# Quantum doubling of the Langevin capture rate

**Result.** An ion and a neutral molecule attract each other with the potential $-C_4/r^4$, and every pair that reaches short range reacts. In the limit of vanishing collision energy the s-wave rate coefficient is

$$K_0(k\to0)=\frac{4\pi\hbar R_4}{\mu}=2K_{\rm L},\qquad R_4=\frac{\sqrt{2\mu C_4}}{\hbar},$$

where $K_{\rm L}=2\pi\sqrt{2C_4/\mu}$ is the classical Langevin rate coefficient and $\mu$ the reduced mass.

## 1. Premises and conventions

1. The two partners are distinguishable. Their relative motion has energy $E=\hbar^2k^2/(2\mu)>0$ and speed $v=\hbar k/\mu$ at large separation.
2. For $r>r_0$ the interaction is isotropic and equals $V(r)=-C_4/r^4$ with $C_4>0$. The radius $r_0>0$ is fixed while the energy goes to zero.
3. Absorption at short range is complete. At $r_0$ the radial wave is therefore a purely ingoing semiclassical wave, with no outgoing part. Section 4 puts this into a formula.
4. Stationary states carry the time factor $e^{-iEt/\hbar}$. A wave whose phase decreases with growing $r$ then runs inward.
5. The rate coefficient $K$ is the number of absorbed particles per unit time and per unit incident density, for one target. It equals $v\sigma$, with $\sigma$ the absorption cross section.

The coefficient $C_4$ follows from electrostatics. A charge $e$ at distance $r$ produces the field $\mathcal E=e/(4\pi\varepsilon_0r^2)$ at the molecule. For a polarizability volume $\alpha_v$, the polarizability in SI units is $4\pi\varepsilon_0\alpha_v$, and the energy of the induced dipole is

$$V=-\tfrac12\,4\pi\varepsilon_0\alpha_v\,\mathcal E^2=-\frac{e^2\alpha_v}{8\pi\varepsilon_0\,r^4},
\qquad C_4=\frac{e^2\alpha_v}{8\pi\varepsilon_0}.$$

## 2. The classical value

For impact parameter $b$, the angular momentum is $\mu vb$ and the centrifugal energy is $Eb^2/r^2$. The radial motion takes place in

$$V_{\rm eff}(r)=\frac{Eb^2}{r^2}-\frac{C_4}{r^4}.$$

Setting the derivative to zero gives

$$-\frac{2Eb^2}{r^3}+\frac{4C_4}{r^5}=0\quad\Longrightarrow\quad r_{\rm b}^2=\frac{2C_4}{Eb^2}.$$

Since $V_{\rm eff}$ tends to $-\infty$ at small $r$ and to zero from above at large $r$, this one stationary point is the maximum. Its height is

$$V_{\rm eff}(r_{\rm b})=\frac{E^2b^4}{2C_4}-\frac{E^2b^4}{4C_4}=\frac{E^2b^4}{4C_4}.$$

A particle passes the barrier and reaches short range if $E$ exceeds this height, that is, if $b<b_{\rm c}$ with $b_{\rm c}^4=4C_4/E$. A particle with $b>b_{\rm c}$ turns back outside the barrier. The capture cross section is the area of the disc of radius $b_{\rm c}$:

$$\sigma_{\rm L}=\pi b_{\rm c}^2=2\pi\sqrt{\frac{C_4}{E}}.$$

Multiplication by $v=\sqrt{2E/\mu}$ removes the energy:

$$K_{\rm L}=2\pi\sqrt{\frac{2C_4}{\mu}}=\frac{2\pi\hbar R_4}{\mu}.$$

The last form uses $\hbar R_4/\mu=\sqrt{2\mu C_4}/\mu=\sqrt{2C_4/\mu}$.

The same quantities show where the classical count loses its footing. From $C_4/E=R_4^2/k^2$ follows $b_{\rm c}^2=2R_4/k$. The largest captured angular momentum, in units of $\hbar$, is $kb_{\rm c}=\sqrt{2kR_4}$. It tends to zero with $k$, whereas quantum angular momentum comes in discrete steps. The s-wave has to be treated by its wave equation.

## 3. From the radial wave to the rate coefficient

Write the s-wave part of the wave function as $\psi=u(r)/r$. For $r>r_0$ the radial equation is

$$u''+\left(k^2+\frac{R_4^2}{r^4}\right)u=0. \tag{1}$$

Define two functions $A(r)$ and $B(r)$ by

$$u=Ae^{-ikr}+Be^{ikr},\qquad u'=-ik\left(Ae^{-ikr}-Be^{ikr}\right).$$

Solving for $A$ gives

$$2ik\,A(r)=e^{ikr}\,(iku-u'). \tag{2}$$

Differentiate (2). The terms with $u'$ cancel, and (1) replaces $k^2u+u''$:

$$2ik\,A'=-e^{ikr}(k^2u+u'')=e^{ikr}\frac{R_4^2}{r^4}\,u. \tag{3}$$

In the same way, $2ik\,B'=-e^{-ikr}R_4^2u/r^4$. Section 5 shows that $|u|$ grows at most linearly in $r$. Both derivatives are then integrable, so $A$ and $B$ have limits $A_\infty$ and $B_\infty$ at large $r$. These are the amplitudes of the incoming and the outgoing wave.

**Flux.** The radial current density is $(\hbar/\mu)\,{\rm Im}(\psi^*\partial_r\psi)$. With $\psi=u/r$, the current into a sphere of radius $r$ is

$$J=\frac{4\pi\hbar}{\mu}\,\mathcal F,\qquad \mathcal F=-{\rm Im}(u^*u').$$

The potential is real for $r>r_0$, so $(u^*u')'=|u'|^2+u^*u''$ is real and $\mathcal F$ does not depend on $r$. Inserting the definitions of $A$ and $B$ gives

$$\mathcal F=k\left(|A_\infty|^2-|B_\infty|^2\right). \tag{4}$$

**Normalization.** A plane wave $e^{ikz}$ has unit density. Its s-wave part is its average over directions:

$$\frac12\int_{-1}^{1}e^{ikrx}\,dx=\frac{\sin kr}{kr}.$$

The corresponding radial function is

$$\frac{\sin kr}{k}=\frac{i}{2k}\left(e^{-ikr}-e^{ikr}\right).$$

Scattering and absorption change the outgoing part. The incoming amplitude stays $i/(2k)$. A solution $u$ with incoming amplitude $A_\infty$ must therefore be multiplied by $i/(2kA_\infty)$, and its flux by the squared modulus of this factor. Different partial waves do not mix in the current through a sphere, because the spherical harmonics are orthogonal. The s-wave rate coefficient is thus

$$K_0(k)=\frac{4\pi\hbar}{\mu}\,\frac{\mathcal F}{|2kA_\infty|^2}. \tag{5}$$

Two quantities remain to be found for $k\to0$: the flux $\mathcal F$ and the number $|2kA_\infty|$.

## 4. The ingoing wave at zero energy

The local wave number is $p_k(r)=\sqrt{k^2+R_4^2/r^4}$. The ingoing semiclassical wave is $p_k^{-1/2}\exp\!\left(-i\int^r p_k\,ds\right)$. Premise 3 means that $u$ has the logarithmic derivative of this wave at $r_0$:

$$\frac{u'(r_0)}{u(r_0)}=-ip_k(r_0)-\frac{p_k'(r_0)}{2p_k(r_0)}. \tag{6}$$

At $k=0$ the local wave number is $R_4/r^2$. Its integral is $-R_4/r$, and $p_0^{-1/2}$ is proportional to $r$. The semiclassical wave becomes

$$\varphi(r)=r\,e^{iR_4/r}.$$

This function solves (1) at $k=0$ without approximation. Two differentiations show it:

$$\varphi'=e^{iR_4/r}\left(1-\frac{iR_4}{r}\right),$$

$$\varphi''=e^{iR_4/r}\left[-\frac{iR_4}{r^2}\left(1-\frac{iR_4}{r}\right)+\frac{iR_4}{r^2}\right]=-\frac{R_4^2}{r^3}\,e^{iR_4/r}=-\frac{R_4^2}{r^4}\,\varphi .$$

The phase $R_4/r$ decreases with growing $r$, so $\varphi$ runs inward. Condition (6) at $k=0$ selects $\varphi$ whatever the value of $r_0$, which is why $r_0$ drops out of the result.

The flux of $\varphi$ is

$$-{\rm Im}(\varphi^*\varphi')=-{\rm Im}\,(r-iR_4)=R_4 .$$

At large $r$ the wave approaches a straight line with unit slope:

$$\varphi=r+iR_4+O(1/r),\qquad \varphi'\to1 .$$

## 5. The limit of vanishing energy

Let $u_k$ be the solution of (1) that obeys (6) and has the value $u_k(r_0)=\varphi(r_0)$. This fixes its normalization.

**Flux.** From (6) and $|\varphi(r_0)|=r_0$,

$$\mathcal F=|u_k(r_0)|^2\,p_k(r_0)=r_0^2\sqrt{k^2+\frac{R_4^2}{r_0^4}}\;\longrightarrow\;R_4 .$$

**A bound that holds for all small $k$.** Treat the term $R_4^2u/r^4$ in (1) as a source. Variation of constants turns (1) into

$$u_k(r)=u_k(r_0)\cos k(r-r_0)+u_k'(r_0)\frac{\sin k(r-r_0)}{k}-\int_{r_0}^{r}\frac{\sin k(r-s)}{k}\,\frac{R_4^2}{s^4}\,u_k(s)\,ds .$$

For $x\ge0$, $|\sin kx|/k\le x$. Take absolute values, divide by $r$, and use $r\ge r_0$ and $(r-s)/r\le1$:

$$\frac{|u_k(r)|}{r}\le c+\int_{r_0}^{r}\frac{R_4^2}{s^3}\,\frac{|u_k(s)|}{s}\,ds,\qquad c=\frac{|u_k(r_0)|}{r_0}+|u_k'(r_0)| .$$

Grönwall's inequality applies to such a relation with a constant $c$ and a non-negative kernel. It gives

$$\frac{|u_k(r)|}{r}\le c\,\exp\!\left(\int_{r_0}^\infty\frac{R_4^2}{s^3}\,ds\right)=c\,e^{R_4^2/(2r_0^2)} .$$

The starting values depend continuously on $k$, so $c$ stays below a fixed number for all sufficiently small $k$. Hence $|u_k(r)|\le Mr$ with one constant $M$. This is the linear bound that Section 3 required.

**Incoming amplitude.** Integrate (3) from $r_0$ to infinity and take the starting value from (2):

$$2ikA_\infty=e^{ikr_0}\left[iku_k(r_0)-u_k'(r_0)\right]+\int_{r_0}^{\infty}e^{ikr}\frac{R_4^2}{r^4}\,u_k(r)\,dr .$$

Now let $k\to0$. At each fixed $r$, $u_k(r)\to\varphi(r)$, because the solution of a linear differential equation on a finite interval depends continuously on its coefficients and starting values. The integrand is bounded by $MR_4^2/r^3$, which is integrable and independent of $k$. By dominated convergence the limit may be taken under the integral:

$$2ikA_\infty\longrightarrow-\varphi'(r_0)+\int_{r_0}^\infty\frac{R_4^2}{r^4}\,\varphi\,dr .$$

The zero-energy equation turns the integrand into $-\varphi''$, so the integral equals $\varphi'(r_0)-\varphi'(\infty)$. The terms at $r_0$ cancel:

$$2ikA_\infty\longrightarrow-\varphi'(\infty)=-1,\qquad |2kA_\infty|^2\longrightarrow1 .$$

**Rate coefficient.** Both limits go into (5):

$$\boxed{\;\lim_{k\to0}K_0(k)=\frac{4\pi\hbar R_4}{\mu}=4\pi\sqrt{\frac{2C_4}{\mu}}=2K_{\rm L}\;}$$

This is the coefficient of the single partial wave $l=0$. The classical value beside it is the sum over all impact parameters.

## 6. The same result as a scattering length

The scattering length $a$ is defined by the straight line $u\propto r-a$ that the zero-energy wave approaches. From $\varphi\to r+iR_4$ follows

$$a=-iR_4 .$$

A zero-range model with the same $a$ offers a check. It replaces the potential by free motion and uses the wave

$$w(r)=\frac{\sin kr}{k}+iR_4\cos kr ,$$

which becomes $r+iR_4$ for $k\to0$. Its amplitudes are

$$A_\infty=\frac{i}{2k}(1+kR_4),\qquad B_\infty=-\frac{i}{2k}(1-kR_4).$$

Equation (4) gives $\mathcal F=R_4$, and (5) gives the model's rate coefficient

$$K_0^{\rm zr}(k)=\frac{4\pi\hbar R_4}{\mu}\,\frac{1}{(1+kR_4)^2}.$$

Its limit for $k\to0$ is again $2K_{\rm L}$.

## 7. An upper limit on the energy

Equation (4) implies $\mathcal F\le k|A_\infty|^2$. Inserted into (5), this bounds the s-wave coefficient of the full problem at every energy:

$$K_0(k)\le\frac{\pi\hbar}{\mu k}.$$

The bound equals $2K_{\rm L}=4\pi\hbar R_4/\mu$ at $k=1/(4R_4)$. The corresponding energy is

$$E_{\rm u}=\frac{\hbar^2}{32\,\mu R_4^2}.$$

For $E>E_{\rm u}$ the s-wave coefficient lies below $2K_{\rm L}$. An energy below $E_{\rm u}$ is therefore necessary for the s-wave to reach the doubled value. The bound does not say how close $K_0$ is to its limit there.

## 8. What complete absorption contributes

Suppose that short range returns part of the wave. Replace $\varphi$ by

$$\varphi_\Gamma=r\left(e^{iR_4/r}+\Gamma e^{-iR_4/r}\right),\qquad |\Gamma|<1,$$

and let the starting values at $r_0$ tend to those of $\varphi_\Gamma$ as $k\to0$. The fraction $|\Gamma|^2$ of the ingoing flux comes back. The argument of Section 5 carries over with two changes. The flux tends to $R_4(1-|\Gamma|^2)$, and the slope at infinity is $1+\Gamma$ instead of 1. Hence

$$\lim_{k\to0}K_0=2K_{\rm L}\,\frac{1-|\Gamma|^2}{|1+\Gamma|^2}.$$

Two consequences follow.

- For real $\Gamma=-g$ with $0<g<1$, the fraction is $(1+g)/(1-g)>1$. Partial reflection with this phase raises the rate above $2K_{\rm L}$, so the doubled value is no upper limit for reactive collisions in general.
- For $\Gamma=ge^{i\delta}$ with $\delta$ spread evenly over a full turn, the mean is

$$\frac{1}{2\pi}\int_0^{2\pi}\frac{1-g^2}{1+2g\cos\delta+g^2}\,d\delta=1 .$$

The phase-averaged coefficient is again $2K_{\rm L}$, for every $g<1$. At $\Gamma=0$ no phase enters, and the factor of two holds without averaging.

Complete absorption gives a flat line at twice the classical value, while partial reflection makes the coefficient rise and fall with the phase $\delta$. The curves show the limit of $K_0/K_{\rm L}$ for $k\to0$, with $g$ held fixed at 0, 1/5 and 1/2. The larger $g$ gives the higher peak at $\delta=\pi$, and for $g=1/2$ the coefficient even drops below $K_{\rm L}$ around $\delta=0$.

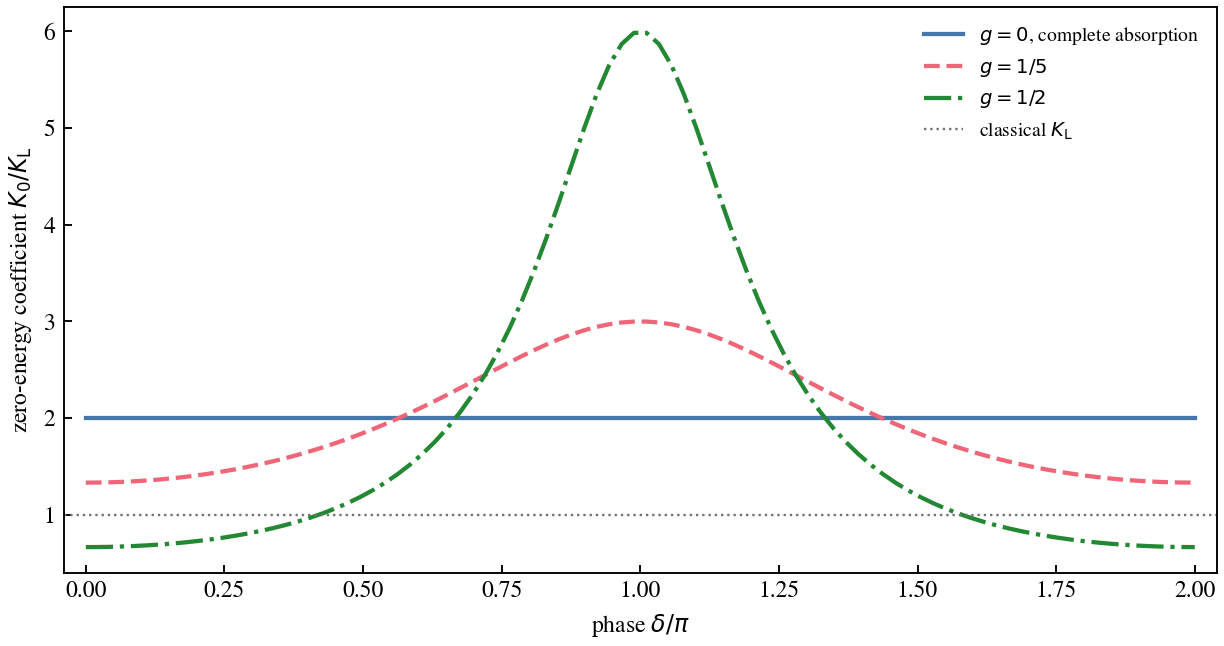

## 9. Illustration: a model of Rb⁺ + Li₂

The model treats Rb⁺ as a singly charged ion of mass 87 amu and Li₂ as a molecule of mass 14 amu. It assumes an isotropic polarizability volume of 30 Å$^3$ and complete absorption at short range. The results are those of this model.

| Quantity | Formula | Value |
|---|---|---|
| Reduced mass | $\mu=m_1m_2/(m_1+m_2)$ | 12.1 amu |
| Interaction coefficient | $C_4=e^2\alpha_v/(8\pi\varepsilon_0)$ | 0.0216 eV nm$^4$ |
| Length scale | $R_4=\sqrt{2\mu C_4}/\hbar$ | 112 nm |
| Classical coefficient | $K_{\rm L}=2\pi\sqrt{2C_4/\mu}$ | 3.69 × 10⁻⁹ cm$^3$/s |
| s-wave limit | $K_0=4\pi\hbar R_4/\mu$ | 7.39 × 10⁻⁹ cm$^3$/s |
| Energy bound | $E_{\rm u}/k_{\rm B}$ | 1.01 × 10⁻⁷ K |

For a single ion in a gas of molecules with the given density 10¹¹ cm$^{-3}$, the reaction rate is the density times the rate coefficient. The classical value gives 369 s$^{-1}$. The s-wave contribution in the limit of vanishing energy is 739 s$^{-1}$, twice as large.